PATCH-POTENTIAL PRESSURE BETWEEN CONDUCTING PLATES: SOLUTION KEY

PROBLEM

Two parallel conducting plates face each other across a vacuum gap d. Their surface potentials vary from place to place, have zero mean, and are uncorrelated between the plates.

(a) Derive the mean electrostatic pressure in terms of the potential variance carried by each wavenumber.
(b) Confirm the result by an energy argument.
(c) Find the pressure for plates covered with square patches of independent potential.
(d) Evaluate it for a model of two doped polysilicon plates with patches of side 500 nm, an rms patch potential of 0.03 V on each plate and a gap of 2000 nm.

PREMISES AND CONVENTIONS

1. The inner faces are the planes z = 0 (plate 1) and z = d (plate 2). The gap holds no charge, and the fields are static. SI units are used.

2. The field vanishes inside each conductor and on the outer faces. Just outside the inner faces the potential takes the prescribed values V₁(r) and V₂(r), with r = (x, y). These values do not change with d.

3. The pattern repeats with period L along x and y. The limit L → ∞ is taken in part (c).

4. Angle brackets denote the average over an ensemble of plate pairs. The potentials satisfy ⟨V₁(r)⟩ = ⟨V₂(r)⟩ = 0 and ⟨V₁(r) V₂(r′)⟩ = 0 for all r and r′.

5. The pressure P is the normal force per area on plate 2, counted positive when it pulls plate 2 towards plate 1.

PART (a): THE PRESSURE

Step 1. Fourier components.

Write

V₁(r) = Σ_q A(q) exp(i q·r),  V₂(r) = Σ_q B(q) exp(i q·r),

where q = (2π/L)(n_x, n_y) with integers n_x and n_y. The coefficients are

A(q) = (1/L²) ∫ V₁(r) exp(−i q·r) d²r,

taken over one cell, and likewise for B(q). Let k = |q|. By Parseval's theorem the cell average of V₁² is Σ_q |A(q)|². Define

v₁(k) = Σ ⟨|A(q)|²⟩,  v₂(k) = Σ ⟨|B(q)|²⟩,

each sum running over all vectors q of length k. Since the means vanish, Σ_k v₁(k) = σ₁² and Σ_k v₂(k) = σ₂² are the area-averaged variances of the two potentials. Thus v₁(k) and v₂(k) are the contributions of wavenumber k to these variances.

Step 2. The potential in the gap.

Set φ(r, z) = Σ_q f(z) exp(i q·r), with a separate function f for each q. Laplace's equation gives

f″ = k² f,  f(0) = A,  f(d) = B.

For k > 0 the solution is

f(z) = [A sinh(k(d − z)) + B sinh(kz)] / sinh(kd).

Each hyperbolic sine satisfies the differential equation, and setting z = 0 and z = d returns the boundary values. The solution is unique: the difference of two solutions vanishes at z = 0, so it has the form C sinh(kz), and its vanishing at z = d requires C = 0. For k = 0 the solution is f = A + (B − A)z/d, which is the limit k → 0 of the expression above.

Step 3. From the field to the force.

The electric force on a body is the integral of the Maxwell stress over a closed surface around it. The component needed is

T_zz = (ε₀/2)(E_z² − E_x² − E_y²).

For one cell of plate 2, choose a box whose lower face lies in the gap at height z and whose upper face lies inside the conductor.

- The upper face contributes nothing, because the field there is zero.
- Opposite side faces carry equal stresses and have opposite outward normals. Their contributions cancel.
- The lower face has outward normal −z and contributes −∫ T_zz d²r to the z component of the force.

The outer face of the plate is field-free and adds no force. An attractive force on plate 2 points along −z, so the pressure of one plate pair is the cell average of T_zz:

P_pair = (ε₀/2) × cell average of (E_z² − E_x² − E_y²).

The tangential terms must be kept, since a surface with a varying potential has a tangential field just outside it.

Step 4. The cell average.

From E = −∇φ and Parseval's theorem, the average of E_z² is Σ_q |f′|², and the average of E_x² + E_y² is Σ_q k²|f|². Therefore

P_pair = (ε₀/2) Σ_q (|f′|² − k²|f|²).

Let u = k(d − z) and w = kz, so that u + w = kd. Then

f = [A sinh u + B sinh w] / sinh(kd),
f′ = k[−A cosh u + B cosh w] / sinh(kd).

Take the squared moduli and subtract:

|f′|² − k²|f|² = [k²/sinh²(kd)] × { |A|²(cosh²u − sinh²u) + |B|²(cosh²w − sinh²w) − 2 Re(A*B)(cosh u cosh w + sinh u sinh w) }.

The first two brackets equal 1. The last bracket is cosh(u + w) = cosh(kd). Hence

P_pair = (ε₀/2) Σ_q k² [ |A|² + |B|² − 2 Re(A*B) cosh(kd) ] / sinh²(kd).

The height z has dropped out, as it must, because the force cannot depend on where the box cuts the gap. The term k = 0 is read as its limit, |A − B|²/d². This is the pressure factor of a uniform potential difference.

Step 5. The ensemble average.

The cross term contains

⟨A*(q) B(q)⟩ = (1/L⁴) ∫∫ ⟨V₁(r) V₂(r′)⟩ exp(i q·(r − r′)) d²r d²r′ = 0,

by premise 4. Collecting vectors q of equal length gives the result:

P = (ε₀/2) Σ_k k² [v₁(k) + v₂(k)] / sinh²(kd).

The factor k²/sinh²(kd) is read as 1/d² at k = 0. Every term is non-negative, so the mean pressure is attractive whenever it is not zero. No assumption about correlations between different wave vectors on one plate was needed, because the cell average had already removed products of different modes.

Step 6. Two consequences.

Since sinh(kd) ≥ kd, each factor k²/sinh²(kd) is at most 1/d². Therefore

P ≤ ε₀(σ₁² + σ₂²)/(2d²).

Writing sinh(kd) = exp(kd)[1 − exp(−2kd)]/2 gives

k²/sinh²(kd) = 4k² exp(−2kd) / [1 − exp(−2kd)]².

For kd ≫ 1 this tends to 4k² exp(−2kd). Short-wavelength variance is thus exponentially suppressed, and the long-wavelength part of the spectrum has to be represented correctly.

PART (b): CHECK BY ENERGY

For this check, let the surface potentials be smooth enough for the field energy to be finite. The field energy per area is

U = (ε₀/2) Σ_q ∫₀^d (|f′|² + k²|f|²) dz.

Integrate the first term by parts and use f″ = k²f. The remaining integrals cancel, which leaves

U = (ε₀/2) Σ_q Re[f* f′] taken from z = 0 to z = d.

The end slopes are

f′(d) = k[B cosh(kd) − A]/sinh(kd),
f′(0) = k[B − A cosh(kd)]/sinh(kd).

Substitution gives

U = (ε₀/2) Σ_q k { (|A|² + |B|²) coth(kd) − 2 Re(A*B)/sinh(kd) }.

Now increase the gap by δd with the surface potentials held fixed. The energy U equals half the surface integral of potential times charge density, per area. The sources that hold the potentials therefore supply the work 2δU. An external agent pulling against the attraction supplies P_pair δd. Energy conservation reads

δU = 2δU + P_pair δd,  so  P_pair = −∂U/∂d.

The derivatives are

∂coth(kd)/∂d = −k/sinh²(kd),
∂[1/sinh(kd)]/∂d = −k cosh(kd)/sinh²(kd).

They give

−∂U/∂d = (ε₀/2) Σ_q k² [ |A|² + |B|² − 2 Re(A*B) cosh(kd) ] / sinh²(kd),

which agrees with Step 4 in sign and in every factor.

PART (c): SQUARE PATCHES WITH INDEPENDENT POTENTIALS

Step 7. The spectrum.

Divide each cell into N² squares of side a, so that L = Na. Square j has centre r_j and uniform potential V_j. The V_j have zero mean, variance σ² and no mutual correlation:

⟨V_j V_l⟩ = σ² if j = l, and 0 otherwise.

Both plates have the same a and σ. Along one direction, a square centred at the origin contributes

∫ exp(−i q_x x) dx from −a/2 to a/2 = a sin(q_x a/2)/(q_x a/2).

Define

g(q) = [sin(q_x a/2)/(q_x a/2)] × [sin(q_y a/2)/(q_y a/2)],

where each ratio is 1 at zero argument. Then

A(q) = (a²/L²) g(q) Σ_j V_j exp(−i q·r_j).

In the mean square, the N² diagonal terms survive:

⟨|A(q)|²⟩ = (a⁴/L⁴) g² N² σ² = σ² a² g²/L².

The same holds for ⟨|B(q)|²⟩. The result of Step 5 becomes

P = (ε₀ σ² a²/L²) Σ_q k² g²/sinh²(kd).

The factor 1/2 has cancelled against the two equal plate contributions.

Step 8. Large plates.

Neighbouring wave vectors are spaced by 2π/L in each direction. As L → ∞, the sum Σ_q becomes (L/2π)² ∫ d²q. Use polar coordinates q = k(cos θ, sin θ) and the scaled wavenumber s = kd. Then

P = (ε₀ σ² a²/d⁴) H,

H = (1/4π²) ∫₀^∞ ds [s³/sinh² s] ∫₀^{2π} dθ g²,

with q_x a/2 = (a/2d) s cos θ and q_y a/2 = (a/2d) s sin θ inside g.

Step 9. An upper bound and the small-patch limit.

Since |sin t| ≤ |t|, g² ≤ 1. Replacing g² by 1 makes the angular integral 2π. For the radial integral, expand

1/sinh² s = 4 Σ_{n≥1} n exp(−2sn),

and use ∫₀^∞ s³ exp(−2sn) ds = 6/(2n)⁴. All terms are positive, so sum and integral may be exchanged:

∫₀^∞ s³/sinh² s ds = 4 Σ n × 6/(2n)⁴ = (3/2) Σ 1/n³ = (3/2) ζ(3).

Here ζ is the Riemann zeta function. Hence

H ≤ 3ζ(3)/(4π),  P ≤ [3ζ(3)/(4π)] ε₀ σ² a²/d⁴.

When a/d → 0, g² tends to 1 at every fixed s and θ. The integrand stays below the integrable function s³/sinh² s, so dominated convergence turns the bound into the limiting value. In this limit the pressure falls as 1/d⁴: independent patches carry variance at long wavelengths, which the exponential suppression does not remove.

PART (d): NUMERICAL ILLUSTRATION

The doped polysilicon plates are treated as the conductors of premise 2, covered with the independent square patches of part (c). The data are

a = 500 nm,  σ = 0.03 V on each plate,  d = 2000 nm.

The ratio of patch side to gap is a/d = 0.250. Numerical integration of the expression in Step 8 gives

H = 0.281.

The mean attractive pressure of the model is therefore

P = (ε₀ σ² a²/d⁴) H = 3.49 × 10⁻⁵ Pa.

The small-patch expression of Step 9 gives 3.57 × 10⁻⁵ Pa. The ratio of the full result to it is 0.978, below 1 as the bound requires.

The integral can be checked against the mode sum of Step 7. For a cell of side L = 10 d, summed over |n_x| ≤ 20 and |n_y| ≤ 20 with the k = 0 term included, the sum gives 3.49 × 10⁻⁵ Pa, in agreement with the integral.

The assignment of variance to wavenumbers matters. Suppose instead that each plate carried the same variance σ² in a single sinusoid of wavelength 2a, with independent random lateral phases on the two plates. Then k = π/a, and Step 5 would give

P = ε₀ σ² (π/a)²/sinh²(πd/a) = 1.53 × 10⁻¹¹ Pa.

This is smaller than the result for independent patches, because the single sinusoid has no long-wavelength part.

The pressure of the single sinusoid drops ever further below that of the independent patches as the gap widens, although both plates carry the same variance in the two cases. The curves show the mean pressure against d for a = 500 nm and σ = 0.03 V, with the independent patches represented by the small-patch expression of Step 9. The uppermost curve is the bound of Step 6, which holds for any distribution of this variance over wavenumbers.

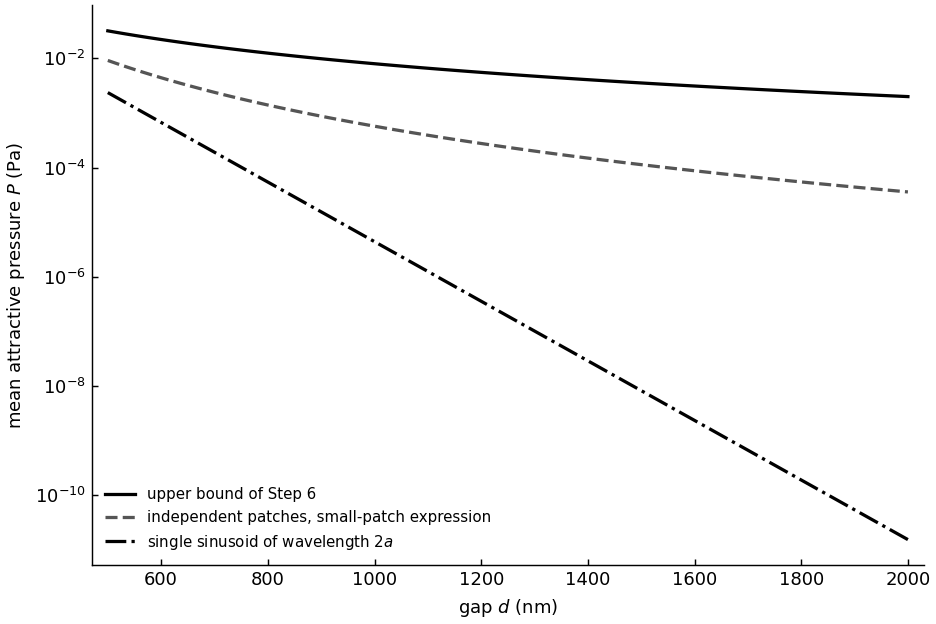

Answer: for the independent-patch model, the mean pressure is 3.49 × 10⁻⁵ Pa, attractive.